# Pad resistance of a distributed ESD rail-clamp network

> In a long supply bus with a clamp of on-resistance $R_c$ at every node and bus resistance $R_b$ between neighbouring nodes, the resistance seen at a node far from both ends is
> $$R=\frac{1}{\sqrt{\dfrac{1}{R_c^2}+\dfrac{4}{R_bR_c}}},\qquad R\to\tfrac12\sqrt{R_bR_c}\quad\text{for } R_b\ll R_c .$$

**Conventions for all comments.** The nodes $n$ lie on the VDD bus. Each clamp is on and acts as a linear resistor $R_c$ from its node to VSS, which is taken as an equipotential at 0 V. Currents are quasi-static, so capacitance and inductance are left out. A current $I$ enters the bus at one node, and the resistance there is that node's voltage divided by $I$. The ratio $r=R_b/R_c>0$ is used throughout.

## Comment 1, at "long supply bus": which solution survives

**Problem.** Current enters at node 0. Find the form of the voltages $V_n$ at the other nodes, given that they stay bounded far away.

**Solution.** At a node without injected current, the currents leaving through the clamp and the two bus segments add to zero:
$$\frac{V_n}{R_c}+\frac{V_n-V_{n-1}}{R_b}+\frac{V_n-V_{n+1}}{R_b}=0 .$$
Multiply by $R_b$ and try $V_n\propto\lambda^n$:
$$\lambda+\frac1\lambda=2+r .$$
This is a quadratic whose two roots have product 1 and sum $2+r>2$. They are therefore positive, and one lies below 1 while the other lies above. From here on $\lambda$ names the smaller:
$$\lambda=1+\frac r2-\sqrt{r+\frac{r^2}{4}} .$$
To the right of node 0, boundedness removes the growing solution $\lambda^{-n}$. The mirror argument holds on the left, so
$$V_n=V_0\,\lambda^{|n|} .$$
Boundedness is a premise here. Comment 5 derives it from a bus with real ends.

## Comment 2, at "the resistance seen": one clamp, two directions

**Problem.** Obtain $R$ from the current balance at node 0, and find the share of $I$ that each clamp carries.

**Solution.** The injected current leaves through one clamp and two bus segments:
$$I=\frac{V_0}{R_c}+\frac{2V_0(1-\lambda)}{R_b}.$$
Multiply by $R_b/V_0$ and replace $2+r$ by $\lambda+1/\lambda$:
$$\frac{R_b}{R}=r+2-2\lambda=\frac1\lambda-\lambda .$$
The right side is the difference of the two roots, which is $\sqrt{(2+r)^2-4}=\sqrt{r^2+4r}$. Hence
$$R=\frac{R_b}{\sqrt{r^2+4r}}=\frac{1}{\sqrt{1/R_c^2+4/(R_bR_c)}} .$$

Clamp $n$ carries the share
$$s_n=\frac{V_n}{R_cI}=\frac{R}{R_c}\lambda^{|n|} .$$
Since $r=(1-\lambda)^2/\lambda$, the prefactor is
$$\frac{R}{R_c}=\frac{r}{1/\lambda-\lambda}=\frac{1-\lambda}{1+\lambda}.$$
The geometric sum of $\lambda^{|n|}$ over all nodes is $(1+\lambda)/(1-\lambda)$, so the shares add to 1, as charge conservation requires.

## Comment 3, at "far from both ends": the end node is not twice as bad

**Problem.** The bus now starts at node 0 and runs to the right without end. Find the resistance $R_e$ at node 0 and compare it with $R$.

**Solution.** One bus segment is missing from the balance:
$$\frac{R_b}{R_e}=r+1-\lambda=\frac1\lambda-1,\qquad R_e=\frac{\lambda}{1-\lambda}R_b .$$
Comment 2 gives $R=R_b\lambda/(1-\lambda^2)$. Division yields
$$R_e=(1+\lambda)\,R .$$
Because $\lambda<1$, the end node has less than twice the resistance of a node far from both ends. The same fact appears when two half-buses are joined at node 0. Their parallel connection $R_e/2$ counts the clamp at node 0 twice, and the correct sum of conductances is
$$\frac1R=\frac2{R_e}-\frac1{R_c}.$$

## Comment 4, at "tending to": what the limit means between clamps

**Problem.** Write $R$ as the limiting value times a correction. Then let the current enter the bus halfway between two clamps and find the resistance $R_m$ there. What happens to both when every clamp is split into smaller ones spread along the bus?

**Solution.** Take $4/(R_bR_c)$ out of the root:
$$R=\frac{\tfrac12\sqrt{R_bR_c}}{\sqrt{1+r/4}} .$$
The limit $r\to0$ gives $\tfrac12\sqrt{R_bR_c}$. For finite $r$ this value lies above $R$, by a fraction smaller than $r/8$, because $\sqrt{1+x}<1+x/2$ for $x>0$.

From the midpoint of a segment, the current sees two equal branches in parallel. Each consists of $R_b/2$ in series with the end resistance of a half-bus:
$$R_m=\frac12\left(\frac{R_b}2+R_e\right)=\frac{R_b}{4}\,\frac{1+\lambda}{1-\lambda}.$$
The root equation of Comment 1 gives
$$\left(\frac{1+\lambda}{1-\lambda}\right)^2=\frac{\lambda+1/\lambda+2}{\lambda+1/\lambda-2}=\frac{4+r}{r},$$
and therefore
$$R_m=\tfrac12\sqrt{R_bR_c}\,\sqrt{1+r/4},\qquad R\,R_m=\frac{R_bR_c}{4}.$$
The limiting value is the geometric mean of the two resistances.

At any other point of the segment, the two branch resistances have the same sum but are unequal. Their parallel value is their product divided by that fixed sum, so it is largest at the midpoint and smallest at the clamps. Every injection point thus has a resistance between $R$ and $R_m$.

Now split each clamp into $m$ clamps of resistance $mR_c$, with $R_b/m$ between neighbours. The product $R_bR_c$ stays the same, while $r$ falls to $r/m^2$. The resistance at a clamp rises and the resistance at a midpoint falls, both towards $\tfrac12\sqrt{R_bR_c}$. Finer distribution at fixed total clamp width evens out the pads. It does not lower the common value.

The resistance at a clamp lies below the limiting value and the resistance at a midpoint lies above it, as the plot shows for a long bus. Both are divided by $\tfrac12\sqrt{R_bR_c}$, so they depend on $r$ alone. Splitting the clamps moves the network to the left, where the two curves close on the common value.

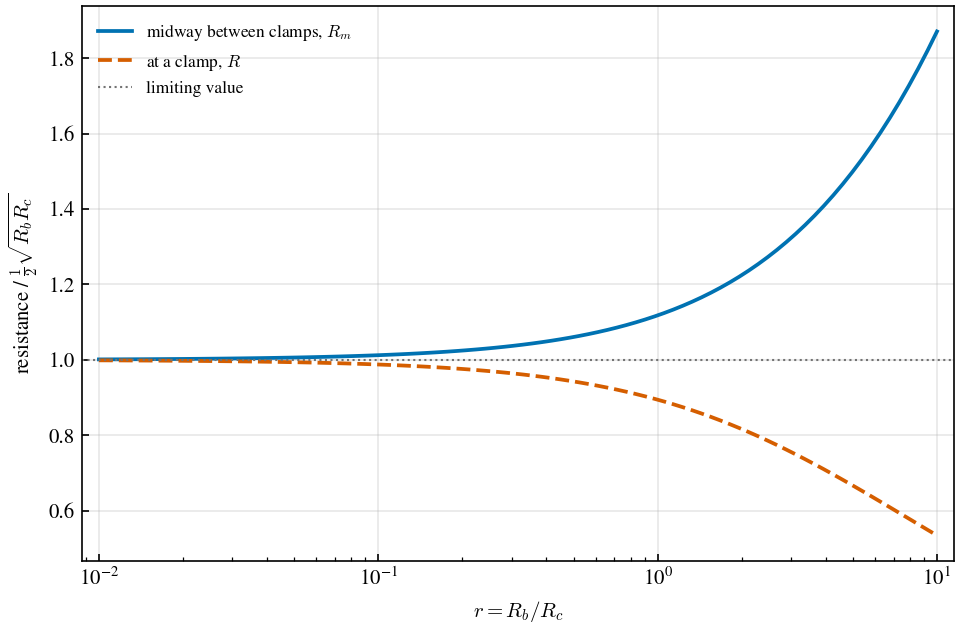

## Comment 5, again at "long": how many nodes suffice

**Problem.** The bus has $N$ nodes on each side of node 0 and open ends. Find the resistance $R_N$ at node 0, and the length for which it exceeds $R$ by at most a fraction $\varepsilon$.

**Solution.** Write $\lambda=e^{-\theta}$ with $\theta>0$, so that $2\cosh\theta=2+r$ and $R_b/R=2\sinh\theta$. No current leaves node $N$ outwards. This equals the condition $V_{N+1}=V_N$ for a fictitious next node. Among the combinations of $e^{\pm n\theta}$, it selects the one that is even about $n=N+\tfrac12$:
$$V_n\propto\cosh\!\big[(N+\tfrac12-n)\theta\big],\qquad 0\le n\le N .$$
The left side is the mirror image. The balance at node 0 becomes
$$\frac{R_b}{R_N}=2\cosh\theta-2\,\frac{\cosh[(N-\frac12)\theta]}{\cosh[(N+\frac12)\theta]}=2\sinh\theta\,\tanh\!\big[(N+\tfrac12)\theta\big],$$
where the last step expands $\cosh[(N+\tfrac12)\theta-\theta]$. Hence
$$R_N=R\,\coth\!\big[(N+\tfrac12)\theta\big].$$

Two checks follow. For $N=0$ the formula gives $R_b/(4\sinh^2(\theta/2))=R_b/r=R_c$, the single clamp. For $N\to\infty$ the ratio $V_n/V_0$ tends to $\lambda^n$, which supplies the bounded solution that Comment 1 took as a premise.

The fractional excess is $\coth x-1=2/(e^{2x}-1)$ with $2x=(2N+1)\theta$. It is at most $\varepsilon$ when
$$2N+1\ \ge\ \frac1\theta\ln\!\left(1+\frac2\varepsilon\right).$$
"Long" is therefore a count of nodes measured against $1/\theta$.

## Comment 6, at the whole statement: a wide DDR interface

**Problem.** A model DDR interface has 41 small clamps along its VDD bus, one per node, with open bus ends. The assumed values are $R_c=$ 8 Ω and $R_b=$ 0.5 Ω. A positive discharge of 1.3 A enters one pad and returns through VSS. It reaches the bus through a diode modelled by an assumed offset of 0.8 V and an assumed series resistance of 0.4 Ω. The voltage from pad to VSS must stay below 3 V. Check a pad at the centre and a pad at an end, and mend what fails.

**Solution.** The pad voltage is
$$V_{\text{pad}}=V_d+I\,(R_d+R_{\text{bus}}),$$
with $R_{\text{bus}}$ the resistance at the node where the diode meets the bus. The model gives $\lambda=$ 0.779 and the following values for a long bus.

| Injection point | $R_{\text{bus}}$ (Ω) | $V_{\text{pad}}$ (V) |
|---|---|---|
| clamp node far from both ends | 0.992 | 2.61 |
| midway between clamps, far from both ends | 1.01 | 2.63 |
| end node | 1.77 | 3.62 |

*Centre.* By Comment 5, the centre lies within 1 % of the long-bus resistance once the bus has at least 21.3 nodes. This bus meets that condition. With its actual length, the centre pad reaches 2.61 V and passes. The clamp at that node carries 0.161 A, and the other clamps on the bus share the rest.

*End.* The end pad exceeds the limit. The finite length of the bus cannot rescue it: removing the clamps beyond the far end cannot lower a resistance, by Rayleigh's monotonicity theorem for resistor networks.

*Repair.* What the end node lacks is the other half of an infinite bus, namely one segment followed by a half-bus. As a single resistor this is
$$R_x=R_b+R_e=\frac{R_b}{1-\lambda} .$$
Place an extra clamp of this resistance at each end, here 2.27 Ω. Each extra clamp draws the same current at a given end voltage as the missing half-bus would. For injection anywhere on the bus, the voltages are then those of the infinite network. Every clamp node, including the two end nodes, has the resistance $R$, and every point between clamps stays at or below $R_m$.

If clamp conductance is proportional to transistor width, each extra clamp needs $R_c/R_x=$ 3.53 times the width of a regular one. The highest pad voltage anywhere along the repaired bus is the midway value, 2.63 V, which is below the limit of 3 V.